\section*{Z-vector gradient for semi-empirical CI and MRCI}

I want the derivative of a CI energy $E$ with respect to a nuclear displacement coordinate $x$, without solving for the orbital response once per coordinate. The orbitals come from an SCF or half-electron calculation with an OM2-type Hamiltonian, so they do not make $E$ stationary.

\subsection*{Premises and conventions}

\textbf{(a) Basis.} The secular problem is $FC=C\varepsilon$ with $C^{T}C=1$ at every geometry. The basis is treated as orthonormal. All orbitals and integrals are real. The one-electron matrix $h_{\mu\nu}$, the two-electron integrals $(\mu\nu|\lambda\sigma)$ and the core repulsion $V$ are differentiable functions of $x$. The orthogonalisation corrections are terms of $h$, built from overlap and resonance integrals.

\textbf{(b) Orbitals.} With fixed occupations $n_k$ (2, 1 or 0, where 1 stands for two half electrons of opposite spin) I set
\begin{equation}
P=\sum_k n_k\,c_kc_k^{T},\qquad
F_{\mu\nu}=h_{\mu\nu}+\sum_{\lambda\sigma}P_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\right].
\label{fock}
\end{equation}
The orbitals are canonical: $F_{pq}=c_p^{T}Fc_q=\varepsilon_p\delta_{pq}$ for all $p,q$. The response matrix $A$ found below is assumed nonsingular.

\textbf{(c) CI.} The list of configurations, labelled by orbital indices, is fixed near the geometry of interest. The state $\Psi=\sum_I v_I\Phi_I$ is normalised, belongs to a nondegenerate root, and satisfies $\mathbf{H}v=Ev$, where $\mathbf H$ includes $V$ on its diagonal.

With $\hat E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$ the densities are
\begin{equation}
\gamma_{pq}=\langle\Psi|\hat E_{pq}|\Psi\rangle,\qquad
\Gamma_{pqrs}=\langle\Psi|\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}|\Psi\rangle ,
\end{equation}
and the energy is
\begin{equation}
E=V+\sum_{pq}\gamma_{pq}h_{pq}+\tfrac12\sum_{pqrs}\Gamma_{pqrs}(pq|rs).
\label{energy}
\end{equation}
A superscript $x$ marks a skeleton derivative: the basis integrals are differentiated while $C$ and $P$ are held. For example, $h^x_{pq}=c_p^{T}(\partial h/\partial x)c_q$.

\subsection*{Step 1: the CI coefficients drop out}

I differentiate $E=v^{T}\mathbf Hv$:
\begin{equation}
\frac{dE}{dx}=v^{T}\frac{d\mathbf H}{dx}v+2E\,v^{T}\frac{dv}{dx}
=v^{T}\frac{d\mathbf H}{dx}v ,
\end{equation}
because $v^{T}v=1$ gives $v^{T}dv/dx=0$. The matrix $\mathbf H$ depends on $x$ through $V$ and the molecular-orbital integrals, and the coupling coefficients are constants. Hence I may differentiate the integrals in \eqref{energy} with $\gamma$ and $\Gamma$ held fixed.

\subsection*{Step 2: the orbital response is antisymmetric}

The orbitals span the basis, so I can write
\begin{equation}
\frac{dc_q}{dx}=\sum_p c_pU_{pq}.
\end{equation}
Differentiating $C^{T}C=1$ yields $U+U^{T}=0$. The metric is the unit matrix at every $x$, so this condition has no inhomogeneous term. The independent unknowns are $U_{rs}$ with $r>s$.

\subsection*{Step 3: the energy derivative in terms of $U$}

The one-electron integrals change by
\begin{equation}
\frac{dh_{pq}}{dx}=h^x_{pq}+\sum_t\left(U_{tp}h_{tq}+U_{tq}h_{pt}\right).
\end{equation}
As $\gamma$ is symmetric, the two response terms contribute equally. A two-electron integral has four such terms. They also contribute equally after summation, for two reasons. First, $\Gamma_{pqrs}=\Gamma_{rspq}$ exchanges the two index pairs. Second, for a real state $\Gamma_{pqrs}=\Gamma_{qpsr}$, and $(pq|rs)=(pq|sr)$ lets me relabel $r$ and $s$. With
\begin{equation}
X_{tp}=\sum_q h_{tq}\gamma_{qp}+\sum_{qrs}(tq|rs)\Gamma_{pqrs}
\label{X}
\end{equation}
I therefore obtain
\begin{equation}
\frac{dE}{dx}=E^x+2\sum_{tp}U_{tp}X_{tp}
=E^x-\sum_{r>s}L_{rs}U_{rs},
\qquad L_{rs}=2\,(X_{sr}-X_{rs}),
\label{dE}
\end{equation}
where the antisymmetry of $U$ was used, and
\begin{equation}
E^x=V^x+\sum_{pq}\gamma_{pq}h^x_{pq}+\tfrac12\sum_{pqrs}\Gamma_{pqrs}(pq|rs)^x .
\label{skeleton}
\end{equation}

There is an equivalent operator form of $L$. With fixed $v$, the orbital change turns $\Psi$ into $(1+\hat U\,dx)\Psi$ to first order, where $\hat U=\sum_{r>s}U_{rs}(\hat E_{rs}-\hat E_{sr})$. The energy changes by $2\langle\Psi|\hat H\hat U|\Psi\rangle dx$. Comparing coefficients of $U_{rs}$ with \eqref{dE} gives
\begin{equation}
L_{rs}=-2\,\langle\Psi|\hat H(\hat E_{rs}-\hat E_{sr})|\Psi\rangle .
\label{Lop}
\end{equation}
Neither form contains the displacement. $L$ depends on the current geometry and the chosen state, but it is the same for every coordinate $x$.

\subsection*{Step 4: the response equations}

The condition $F_{pq}=0$ for $p>q$ holds along the whole displacement, so its total derivative vanishes. There are three contributions.

The first is the skeleton derivative
\begin{equation}
F^x_{pq}=h^x_{pq}+\sum_{\lambda\sigma}P_{\lambda\sigma}\left[(pq|\lambda\sigma)^x-\tfrac12(p\lambda|q\sigma)^x\right].
\end{equation}
The second comes from the outer orbitals:
\begin{equation}
\sum_t\left(U_{tp}F_{tq}+F_{pt}U_{tq}\right)=U_{qp}\varepsilon_q+\varepsilon_pU_{pq}
=(\varepsilon_p-\varepsilon_q)U_{pq}.
\end{equation}
The third comes from the density inside $F$. In the orbital basis,
\begin{equation}
\left(\frac{dP}{dx}\right)_{rs}=U_{rs}n_s+n_rU_{sr}=(n_s-n_r)U_{rs},
\end{equation}
which is symmetric in $r,s$. I insert it into \eqref{fock} and join the terms $rs$ and $sr$. The result is
\begin{equation}
\sum_{r>s}A_{pq,rs}U_{rs}=-F^x_{pq},
\label{cphf}
\end{equation}
\begin{equation}
A_{pq,rs}=(\varepsilon_p-\varepsilon_q)\delta_{pr}\delta_{qs}
+(n_s-n_r)\left[2(pq|rs)-\tfrac12(pr|qs)-\tfrac12(ps|qr)\right].
\label{A}
\end{equation}

The pairs include those with equal occupation. A truncated CI energy can change when two doubly occupied orbitals, or two empty ones, are mixed. The canonical condition fixes that mixing.

\subsection*{Step 5: eliminating $U$}

Treating pairs as vector indices, \eqref{cphf} reads $U=-A^{-1}F^x$. Then
\begin{equation}
-L^{T}U=L^{T}A^{-1}F^x=\left(A^{-T}L\right)^{T}F^x .
\end{equation}
I define $Z$ by
\begin{equation}
A^{T}Z=L ,
\label{zvec}
\end{equation}
and \eqref{dE} becomes the result
\begin{equation}
\boxed{\;\frac{dE}{dx}=V^x+\sum_{pq}\gamma_{pq}h^x_{pq}
+\tfrac12\sum_{pqrs}\Gamma_{pqrs}(pq|rs)^x+\sum_{p>q}Z_{pq}F^x_{pq}\;}
\label{result}
\end{equation}
One linear system per state replaces one system per displacement coordinate.

\subsection*{Step 6: pairs of equal occupation}

Call a pair redundant ($\mathrm r$) if $n_r=n_s$, and independent ($\mathrm i$) otherwise. By \eqref{A}, the column of a redundant pair contains its diagonal element $\varepsilon_r-\varepsilon_s$ and zeros. The corresponding row of $A^{T}Z=L$ is solved by division:
\begin{equation}
Z_{rs}=\frac{L_{rs}}{\varepsilon_r-\varepsilon_s}\qquad(n_r=n_s).
\end{equation}
The remaining rows give
\begin{equation}
A_{\mathrm{ii}}^{T}Z_{\mathrm i}=L_{\mathrm i}-A_{\mathrm{ri}}^{T}Z_{\mathrm r}.
\end{equation}
The linear system that has to be solved thus has the dimension of the independent pairs.

\subsection*{Step 7: contraction in the basis, and the overlap derivatives}

To avoid transforming derivative integrals I define the symmetric matrix
\begin{equation}
z=\tfrac12\sum_{p>q}Z_{pq}\left(c_pc_q^{T}+c_qc_p^{T}\right).
\end{equation}
Transforming $\gamma$ and $\Gamma$ to the basis turns \eqref{result} into
\begin{equation}
\begin{split}
\frac{dE}{dx}=V^x&+\sum_{\mu\nu}(\gamma+z)_{\mu\nu}h^x_{\mu\nu}\\
&+\sum_{\mu\nu\lambda\sigma}\left[\tfrac12\Gamma_{\mu\nu\lambda\sigma}+z_{\mu\nu}P_{\lambda\sigma}
-\tfrac12z_{\mu\lambda}P_{\nu\sigma}\right](\mu\nu|\lambda\sigma)^x .
\end{split}
\label{ao}
\end{equation}
No term arises from differentiating the orthonormality condition, by Step 2. Overlap derivatives do enter through $h^x$. If $h$ contains a product $S_{\mu\rho}\beta_{\rho\nu}$ of an overlap and a resonance integral, then $h^x$ contains $S^x_{\mu\rho}\beta_{\rho\nu}+S_{\mu\rho}\beta^x_{\rho\nu}$. These terms are contracted with $\gamma+z$ like the rest of $h^x$.

\subsection*{Illustration: the dark $2A_g$ state of butadiene}

I use a four-site $\pi$ model of planar \emph{s-trans} butadiene with an orthogonalisation-corrected $h$. All its parameters are assumed, so the numbers below belong to the model. The $\sigma$ frame contributes no energy here. The coordinate $x$ is the central bond length $r_{23}$, while $r_{12}=r_{34}=a$ and the bond angles $2\pi/3$ stay fixed. Then $r_{13}^2=r_{24}^2=a^2+x^2+ax$ and $r_{14}^2=(x+a)^2+3a^2$.

The integrals are of zero-differential-overlap form, $(\mu\nu|\lambda\sigma)=\delta_{\mu\nu}\delta_{\lambda\sigma}g_{\mu\lambda}$, with
\begin{equation}
g_{\mu\nu}=\frac{k}{\sqrt{r_{\mu\nu}^2+(k/U_0)^2}},\quad k=\frac{e^2}{4\pi\varepsilon_0},\quad
h_{\mu\mu}=-\sum_{\nu\ne\mu}g_{\mu\nu},\quad V=\sum_{\mu<\nu}g_{\mu\nu}.
\end{equation}
For bonded neighbours $h_{\mu\nu}=\beta(r)=-\beta_0e^{-(r-r_0)/\ell_\beta}$ and $S(r)=S_0e^{-(r-r_0)/\ell_S}$. The orthogonalisation correction couples second neighbours:
\begin{equation}
h_{13}=h_{24}=-\frac{\kappa}{2}\left(S_{12}\beta_{23}+\beta_{12}S_{23}\right),\qquad h_{14}=0 .
\end{equation}
The assumed values are $a=1.35$ \AA, $x=1.45$ \AA, $r_0=1.4$ \AA, $U_0=11$ eV, $\beta_0=2.4$ eV, $\ell_\beta=0.4$ \AA, $S_0=0.25$, $\ell_S=0.5$ \AA{} and $\kappa=0.5$.

\textbf{Orbitals.} I take closed-shell SCF orbitals, $n=(2,2,0,0)$. The exchange of sites $\mu\leftrightarrow5-\mu$ makes orbitals 1 and 3 symmetric, 2 and 4 antisymmetric. Two angles fix them:
\begin{equation}
\begin{aligned}
c_1&=\tfrac1{\sqrt2}(\cos\theta,\sin\theta,\sin\theta,\cos\theta), &
c_3&=\tfrac1{\sqrt2}(-\sin\theta,\cos\theta,\cos\theta,-\sin\theta),\\
c_2&=\tfrac1{\sqrt2}(\cos\varphi,\sin\varphi,-\sin\varphi,-\cos\varphi), &
c_4&=\tfrac1{\sqrt2}(-\sin\varphi,\cos\varphi,-\cos\varphi,\sin\varphi).
\end{aligned}
\end{equation}
Solving $F_{31}=F_{42}=0$ gives $\theta=0.93279$ and $\varphi=0.65528$ rad.

\textbf{MRCI.} The references are $\Phi_0=1^22^2$ and $\Phi_D=1^23^2$, and I add all single excitations from both. The $A_g$ singlets in this space are $\Phi_0$, $\Phi_D$, $\Phi_{1\to3}$ and $\Phi_{2\to4}$. Every other single excitation changes the parity. The second root is $2A_g$. It lies 6.55 eV above the first and has the weights 0.00735, 0.226, 0.684 and 0.0821 in that order. It is dark because both $A_g$ states are even under inversion, whereas the dipole operator is odd.

\textbf{Z-vector.} By parity $L_{rs}=0$ for pairs that join a symmetric and an antisymmetric orbital, and $A$ does not couple such pairs to $(31)$ and $(42)$. Two unknowns remain. Equation \eqref{A} with $n_s-n_r=2$ gives
\begin{equation}
\begin{aligned}
A_{31,31}&=\varepsilon_3-\varepsilon_1+3(31|31)-(33|11)=7.96\ \text{eV},\\
A_{42,42}&=\varepsilon_4-\varepsilon_2+3(42|42)-(44|22)=9.16\ \text{eV},\\
A_{31,42}&=4(31|42)-(34|12)-(32|14)=0.953\ \text{eV},
\end{aligned}
\end{equation}
and $A_{42,31}=A_{31,42}$. Equations \eqref{Lop} and \eqref{zvec} then yield the following values.

\begin{center}
\begin{tabular}{lccc}
pair & $L$ / eV & $Z$ & $F^x$ / (eV/\AA)\\ \hline
$(31)$ & 4.47 & 0.615 & 2.95\\
$(42)$ & −3.51 & −0.447 & −2.62
\end{tabular}
\end{center}

\textbf{Gradient.} The skeleton term \eqref{skeleton} is $E^x=4.8690$ eV/\AA, and the orbital term is $\sum ZF^x=2.9899$ eV/\AA. Their sum is
\begin{equation}
\frac{dE(2A_g)}{dr_{23}}=7.8589\ \text{eV/\AA}.
\end{equation}
As a check I solved the SCF and CI problems anew at $x\pm0.0005$ \AA. The central difference of the second root is 7.8589 eV/\AA, in agreement with the analytic value.

The line with the full gradient as its slope passes through the recomputed energies, whereas the line with slope $E^x$ alone is too flat. Plotted is the change in the $2A_g$ energy when $r_{23}$ is displaced from 1.45 \AA, with $a=1.35$ \AA{} and the other model parameters held fixed. The difference between the two slopes is the orbital term $\sum ZF^x$.

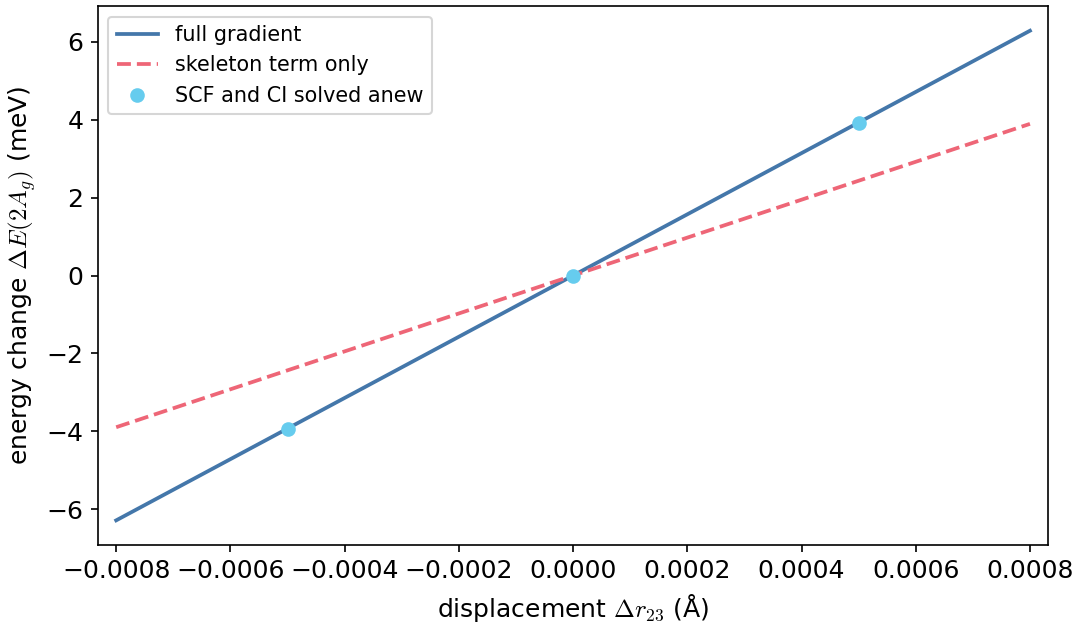

The overlap derivative can be followed separately. Through $h_{13}^x=h_{24}^x$ it contributes
\begin{equation}
-\frac{\kappa}{2}\,\beta_{12}\,S^x_{23}\;2\left[(\gamma+z)_{13}+(\gamma+z)_{24}\right]=0.366\ \text{eV/\AA},
\end{equation}
which is already contained in the sum above. It is a derivative of the Hamiltonian, contracted with the relaxed density $\gamma+z$.